\appendix
\section{Elastic interaction of two isotropic adsorbates}

The solid fills the half-space $z\ge 0$, its surface is the plane $z=0$, and $\mathbf r=(x,y)$ is a position in that plane. The solid is homogeneous, isotropic and linearly elastic, with Young's modulus $E$, Poisson ratio $\nu<1/2$ and shear modulus $\mu=E/[2(1+\nu)]$. An adsorbate exerts an in-plane force per area $\mathbf t(\mathbf r)$ on the surface and no normal force. The vector $\mathbf u(\mathbf r)$ is the in-plane displacement of the surface.

An isotropic force dipole of strength $A$ has zero total force and the first moments
\begin{equation}
\int r_i\,t_j\,d^2r=A\,\delta_{ij},\qquad i,j\in\{x,y\}.
\label{eq:moment}
\end{equation}
The load $\mathbf t=-A\nabla w$ has these moments if $w(r)$ is a rotationally symmetric profile with $\int w\,d^2r=1$, as an integration by parts shows. For a profile that falls with $r$, a positive $A$ pushes the surface away from the adsorbate and a negative $A$ pulls it inward. The strength $A$ is a force times a length, hence an energy. Fourier transforms follow the convention $f(\mathbf r)=\int \hat f(\mathbf q)\,e^{i\mathbf q\cdot\mathbf r}\,d^2q/(2\pi)^2$.

\subsection*{Problem 1: Surface compliance for a longitudinal load}

A force per area $t_x=\tau\cos qx$ with $q>0$ acts on the surface, and $t_y=t_z=0$. Find the displacement $u_x$ of the surface.

\paragraph{Solution.}
The load does not depend on $y$, so the strain is plane. The displacement obeys the Navier equation
\begin{equation}
(1-2\nu)\nabla^2\mathbf u+\nabla\theta=0,\qquad \theta=\nabla\cdot\mathbf u ,
\label{eq:navier}
\end{equation}
where the operators act in the $xz$ plane. The solutions that decay with depth and match the load have the form
\begin{equation}
u_x=(a+bz)\,e^{-qz}\cos qx,\qquad u_z=(c+dz)\,e^{-qz}\sin qx .
\end{equation}
The divergence of equation (\ref{eq:navier}) gives $\nabla^2\theta=0$. The term of $\theta$ proportional to $z\,e^{-qz}$ must therefore vanish, which requires $d=-b$. What remains is
\begin{equation}
\theta=-\left[q(a+c)+b\right]e^{-qz}\sin qx .
\end{equation}
The $x$ component of equation (\ref{eq:navier}) then reads $-2(1-2\nu)qb-q[q(a+c)+b]=0$, or
\begin{equation}
q(a+c)=-(3-4\nu)\,b .
\label{eq:ac}
\end{equation}
The $z$ component gives the same condition.

The normal stress is $\sigma_{zz}=2\mu[\partial_z u_z+\nu\theta/(1-2\nu)]$. By equation (\ref{eq:ac}), $\theta=2(1-2\nu)b\,e^{-qz}\sin qx$. The condition $\sigma_{zz}=0$ at $z=0$ becomes $-b-qc+2\nu b=0$, so $qc=-(1-2\nu)b$. With equation (\ref{eq:ac}) this gives $qa=-2(1-\nu)b$. All coefficients now follow from $a$:
\begin{equation}
u_x=a\left[1-\frac{qz}{2(1-\nu)}\right]e^{-qz}\cos qx,\qquad
u_z=a\,\frac{1-2\nu+qz}{2(1-\nu)}\,e^{-qz}\sin qx .
\label{eq:field}
\end{equation}
The outward normal of the solid points along $-z$, so the applied load is $t_x=-\sigma_{xz}=-\mu(\partial_z u_x+\partial_x u_z)$ at $z=0$. Insertion of equation (\ref{eq:field}) yields $\tau=\mu q a/(1-\nu)$. With $\mu=E/[2(1+\nu)]$ the surface displacement is
\begin{equation}
u_x(z=0)=C(q)\,\tau\cos qx,\qquad C(q)=\frac{2(1-\nu^2)}{Eq}.
\label{eq:compliance}
\end{equation}
A shift along $x$ gives the same compliance for a sine load, and a rotation about $z$ gives it for every direction of $\mathbf q$. Hence $\hat{\mathbf u}(\mathbf q)=C(q)\,\hat{\mathbf t}(\mathbf q)$ whenever $\hat{\mathbf t}(\mathbf q)$ is parallel to $\mathbf q$.

\subsection*{Problem 2: Displacement around one adsorbate}

An adsorbate at the origin has the load $\mathbf t=-A\nabla w_s$ with the profile
\begin{equation}
w_s(r)=\frac{s}{2\pi(r^2+s^2)^{3/2}},\qquad s>0 .
\label{eq:profile}
\end{equation}
Find the in-plane displacement of the surface and its limit for $s\to0$.

\paragraph{Solution.}
The Bessel integral
\begin{equation}
\int_0^\infty e^{-sq}J_0(qr)\,dq=\frac{1}{\sqrt{r^2+s^2}}
\label{eq:bessel}
\end{equation}
gives, after the derivative $-\partial/\partial s$,
\begin{equation}
\int_0^\infty q\,e^{-sq}J_0(qr)\,dq=\frac{s}{(r^2+s^2)^{3/2}} .
\end{equation}
The angular integral of $e^{i\mathbf q\cdot\mathbf r}$ is $2\pi J_0(qr)$, so the transform of the profile is $\hat w_s=e^{-sq}$. Its value at $q=0$ is 1, which confirms the normalisation.

The load has the transform $\hat{\mathbf t}=-i\mathbf q\,A\,e^{-sq}$. It is parallel to $\mathbf q$, and equation (\ref{eq:compliance}) applies to each Fourier component. The displacement is therefore a gradient, $\mathbf u=-A\nabla g$, with
\begin{equation}
g(r)=\int\frac{d^2q}{(2\pi)^2}\,C(q)\,e^{-sq}e^{i\mathbf q\cdot\mathbf r}
=\frac{1-\nu^2}{\pi E}\int_0^\infty e^{-sq}J_0(qr)\,dq .
\end{equation}
Equation (\ref{eq:bessel}) evaluates the integral:
\begin{equation}
g(r)=\frac{K}{\sqrt{r^2+s^2}},\qquad K=\frac{1-\nu^2}{\pi E}.
\label{eq:g}
\end{equation}
The gradient gives
\begin{equation}
\mathbf u(\mathbf r)=\frac{K A\,\mathbf r}{(r^2+s^2)^{3/2}}
\;\longrightarrow\;\frac{K A\,\mathbf r}{r^3}\qquad(s\to0,\ r>0).
\label{eq:u}
\end{equation}
The surface moves outward around an adsorbate with $A>0$ and inward around one with $A<0$.

\subsection*{Problem 3: Energy of two fixed loads}

Two adsorbates exert the loads $\mathbf t_1$ and $\mathbf t_2$, which do not change when the surface deforms. Express their interaction energy $U$ through $\mathbf t_2$ and the displacement $\mathbf u_1$ that $\mathbf t_1$ causes alone.

\paragraph{Solution.}
A displacement $\mathbf u$ of the surface stores the elastic energy $W$ in the solid and changes the energy of the adsorbate bonds by $-\int\mathbf t\cdot\mathbf u\,d^2r$, where $\mathbf t=\mathbf t_1+\mathbf t_2$. The total is
\begin{equation}
\mathcal E=W-\int\mathbf t\cdot\mathbf u\,d^2r .
\end{equation}
In equilibrium, Clapeyron's theorem for a linear solid states $W=\frac12\int\mathbf t\cdot\mathbf u\,d^2r$. Hence
\begin{equation}
\mathcal E=-\frac12\int\mathbf t\cdot\mathbf u\,d^2r .
\label{eq:clap}
\end{equation}
By linearity $\mathbf u=\mathbf u_1+\mathbf u_2$. The products of a load with its own displacement are self-energies, which do not depend on the separation. Betti's theorem makes the two mixed products equal, and their sum is the interaction energy
\begin{equation}
U=-\int\mathbf t_2\cdot\mathbf u_1\,d^2r .
\label{eq:Urule}
\end{equation}
The mixed part of $W$ is $+\int\mathbf t_2\cdot\mathbf u_1\,d^2r=-U$, and the mixed part of the bond energy is $2U$. The stored elastic energy taken alone would thus give the interaction with the wrong sign.

\subsection*{Problem 4: The pair law}

Two isotropic force dipoles $A_1$ and $A_2$ of vanishing width sit a distance $R$ apart. Find $U(R)$ and the radial force.

\paragraph{Solution.}
Place the first dipole at the origin and the second at $\mathbf R$. The second load is $\mathbf t_2=-A_2\nabla\delta(\mathbf r-\mathbf R)$. Equation (\ref{eq:Urule}) and an integration by parts give
\begin{equation}
U=A_2\int\mathbf u_1\cdot\nabla\delta(\mathbf r-\mathbf R)\,d^2r=-A_2\,(\nabla\cdot\mathbf u_1)(\mathbf R).
\end{equation}
The divergence in the plane follows from equation (\ref{eq:u}):
\begin{equation}
\nabla\cdot\mathbf u_1=KA_1\left(\frac{2}{r^3}-\frac{3}{r^3}\right)=-\frac{KA_1}{r^3}.
\label{eq:div}
\end{equation}
The radial stretch contributes $-2KA_1/r^3$ and the tangential stretch $+KA_1/r^3$. The result is
\begin{equation}
U(R)=\frac{1-\nu^2}{\pi E}\,\frac{A_1A_2}{R^3},\qquad
F(R)=-\frac{dU}{dR}=\frac{3U}{R}.
\label{eq:pair}
\end{equation}
Dipoles of like sign repel and dipoles of opposite sign attract.

A count of single forces confirms the sign and the factor. Let the second dipole consist of two pairs of outward forces $A_2/\ell$, at the points $\mathbf R\pm\frac{\ell}{2}\hat{\mathbf x}$ and $\mathbf R\pm\frac{\ell}{2}\hat{\mathbf y}$, with $\mathbf R=R\hat{\mathbf x}$. The negative work of these forces in the displacement $\mathbf u_1$ is
\begin{equation}
U_\ell=-\frac{KA_1A_2}{\ell}\left[\frac{1}{(R+\ell/2)^2}-\frac{1}{(R-\ell/2)^2}+\frac{\ell}{(R^2+\ell^2/4)^{3/2}}\right].
\end{equation}
For $\ell\to0$ the bracket divided by $\ell$ tends to $-2/R^3-2/R^3\cdot\frac12\cdot(-1)=-1/R^3$, and $U_\ell$ tends to equation (\ref{eq:pair}).

The factor depends on the convention of equation (\ref{eq:moment}), in which $A$ is the moment along one axis. If the strength is instead defined as the trace $D=2A$, the same energy reads $U=KD_1D_2/(4R^3)$.

\subsection*{Problem 5: Adsorbates of finite width}

The two loads have the profile of equation (\ref{eq:profile}) with widths $s_1$ and $s_2$. Find $U(R)$ and its leading correction for large $R$.

\paragraph{Solution.}
The transforms of the profiles multiply to $e^{-\sigma q}$ with $\sigma=s_1+s_2$. With $\mathbf t_2=-A_2\nabla w_2$ and $\mathbf u_1=-A_1\nabla g_1$, equation (\ref{eq:Urule}) becomes
\begin{equation}
U=-A_1A_2\int\frac{d^2q}{(2\pi)^2}\,q^2C(q)\,e^{-\sigma q}e^{i\mathbf q\cdot\mathbf R}
=-KA_1A_2\int_0^\infty q^2e^{-\sigma q}J_0(qR)\,dq .
\label{eq:Uq}
\end{equation}
The integral is the second derivative of equation (\ref{eq:bessel}) with respect to the width, taken at $r=R$ and $s=\sigma$. Hence
\begin{equation}
U(R)=KA_1A_2\,\frac{R^2-2\sigma^2}{(R^2+\sigma^2)^{5/2}} .
\label{eq:wide}
\end{equation}
For $\sigma\to0$ this is the pair law (\ref{eq:pair}). An expansion in $\sigma/R$ gives
\begin{equation}
U(R)=\frac{KA_1A_2}{R^3}\left[1-\frac92\,\frac{\sigma^2}{R^2}+O\!\left(\frac{\sigma^4}{R^4}\right)\right].
\end{equation}
The pair law thus requires $R\gg\sigma$. For this profile the interaction changes sign at $R=\sqrt2\,\sigma$.

The expansion in $\sigma/R$ is compared in the figure with the full energy (\ref{eq:wide}), both divided by the pair law $KA_1A_2/R^3$, so that the curves depend only on $R/\sigma$. The two curves merge at large separation, where they approach the pair law from below, but at $R=5\sigma$ the full energy is still 17 percent smaller in magnitude than that law. Closer in, the truncated expansion falls well below the full result and changes sign at too large a separation.

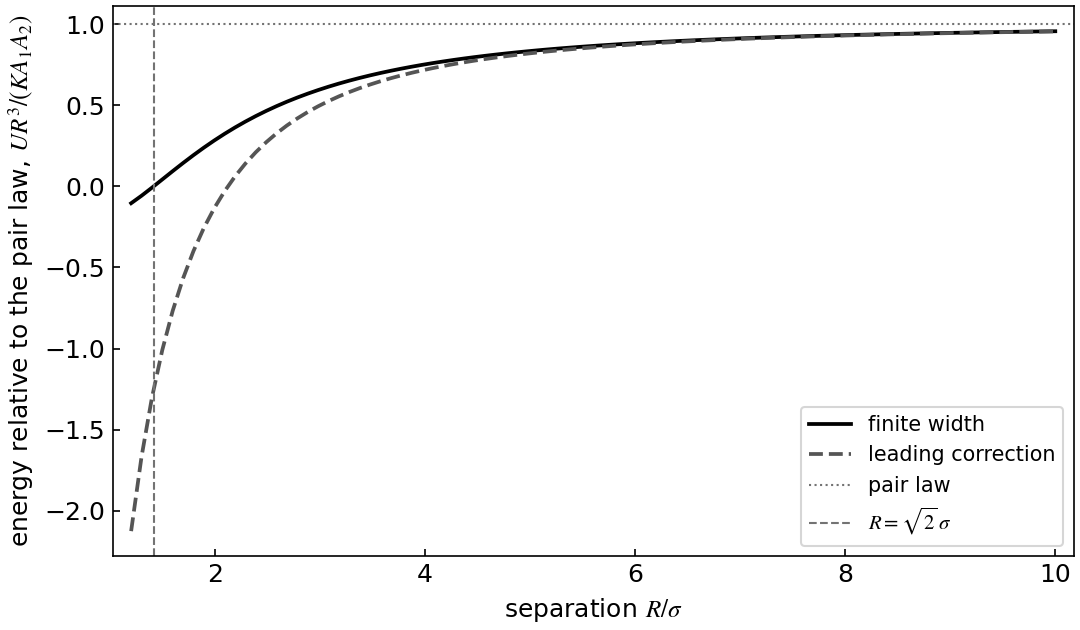

\subsection*{Problem 6: Order in a mixed row}

Equal numbers of adsorbates with dipoles $A_1$ and $A_2$ fill a long straight row of sites with spacing $b$. They interact through equation (\ref{eq:pair}). Compare the energy of the alternating row with that of a row separated into two long blocks.

\paragraph{Solution.}
The energy (\ref{eq:clap}) is bilinear in the loads, so the interaction of many fixed dipoles is the sum over pairs. Each adsorbate has two neighbours at the distance $nb$, and each pair is shared by two adsorbates. One adsorbate thus contributes one pair term for each $n$.

In the alternating row, odd $n$ connects unlike dipoles and even $n$ connects like ones. The sums are
\begin{equation}
\sum_{n\ \mathrm{odd}}\frac1{n^3}=\frac78\,\zeta(3),\qquad
\sum_{n\ \mathrm{even}}\frac1{n^3}=\frac18\,\zeta(3).
\end{equation}
The energy for one adsorbate of each kind together is
\begin{equation}
\varepsilon_{\rm alt}=\frac{K\zeta(3)}{b^3}\left[\frac{A_1^2+A_2^2}{8}+\frac{7A_1A_2}{4}\right].
\label{eq:alt}
\end{equation}
In the separated row all neighbours within a block are alike, and
\begin{equation}
\varepsilon_{\rm sep}=\frac{K\zeta(3)}{b^3}\left(A_1^2+A_2^2\right).
\end{equation}
At the junction of the blocks, $n$ pairs have the separation $nb$. Their sum $\sum n/n^3=\pi^2/6$ is finite, so its share per adsorbate vanishes for a long row. The same count holds for the ends of the row. The difference is
\begin{equation}
\varepsilon_{\rm alt}-\varepsilon_{\rm sep}=-\frac78\,\zeta(3)\,\frac{K(A_1-A_2)^2}{b^3}.
\label{eq:order}
\end{equation}
The elastic interaction favours alternation over separation for any $A_1\neq A_2$, whatever their signs.

A stronger condition decides whether the alternating row is bound relative to isolated adsorbates. Equation (\ref{eq:alt}) with $A_2=-\lambda A_1$ is negative if $1+\lambda^2<14\lambda$, that is, for
\begin{equation}
7-4\sqrt3<\lambda<7+4\sqrt3 .
\label{eq:bound}
\end{equation}
Opposite signs are necessary for binding in such a row, and the strengths must also lie within this ratio.

\subsection*{Problem 7: In and Al adatoms on a model GaAs surface}

A model of In and Al adatoms on GaAs replaces the crystal by an isotropic half-space with the assumed constants $E=90$ GPa and $\nu=0.3$. The adatoms carry the assumed dipoles $A_{\rm In}=+4$ eV and $A_{\rm Al}=-2$ eV, and each has the assumed width $s=0.05$ nm. The elastic interaction is the sole interaction in the model. Find the pair energies at $R=0.8$ nm, the force between unlike adatoms, the statistical weight of an unlike pair at $700$ K, and the preferred order in a row with spacing $b=R$.

\paragraph{Solution.}
The elastic prefactor is $K=(1-\nu^2)/(\pi E)=5.16 \times 10^{-4}$ nm$^3$/eV. Equation (\ref{eq:pair}) gives the energies of point dipoles:

\begin{center}
\begin{tabular}{lcc}
Pair & Sign of $A_1A_2$ & $U(R)$ (meV)\\
\hline
In--In & $+$ & $16.1$\\
Al--Al & $+$ & $4.03$\\
In--Al & $-$ & $-8.06$
\end{tabular}
\end{center}

Like adatoms repel and unlike adatoms attract. The radial force between In and Al is $F=3U/R=-4.84$ pN, where the negative sign denotes attraction.

The finite width enters through equation (\ref{eq:wide}) with $\sigma=2s$. It changes the In--Al energy to $-7.51$ meV, which is smaller in magnitude by $6.8$ percent.

At $700$ K the thermal energy is $k_BT=60.3$ meV, larger than the attraction of the point dipoles. The Boltzmann factor of the In--Al pair is
\begin{equation}
e^{-U/k_BT}=1.14 .
\end{equation}
This is the weight of a pair at the separation $R$ relative to a pair without interaction.

For the row, the ratio of strengths is $\lambda=0.50$, which satisfies condition (\ref{eq:bound}). Equation (\ref{eq:alt}) gives $\varepsilon_{\rm alt}=-13.9$ meV for one In and one Al adatom together, so the alternating row is bound. The separated row has $\varepsilon_{\rm sep}=24.2$ meV. Alternation lowers the energy by $38.1$ meV per In--Al pair, in agreement with equation (\ref{eq:order}).

These energies belong to the model with its assumed constants and dipoles. Within it, opposite force dipoles draw In and Al together at $R\gg\sigma$, with an energy that approaches the $R^{-3}$ law (\ref{eq:pair}). In the limit of point dipoles, a row with equal numbers of both has a lower energy when the species alternate than when they separate.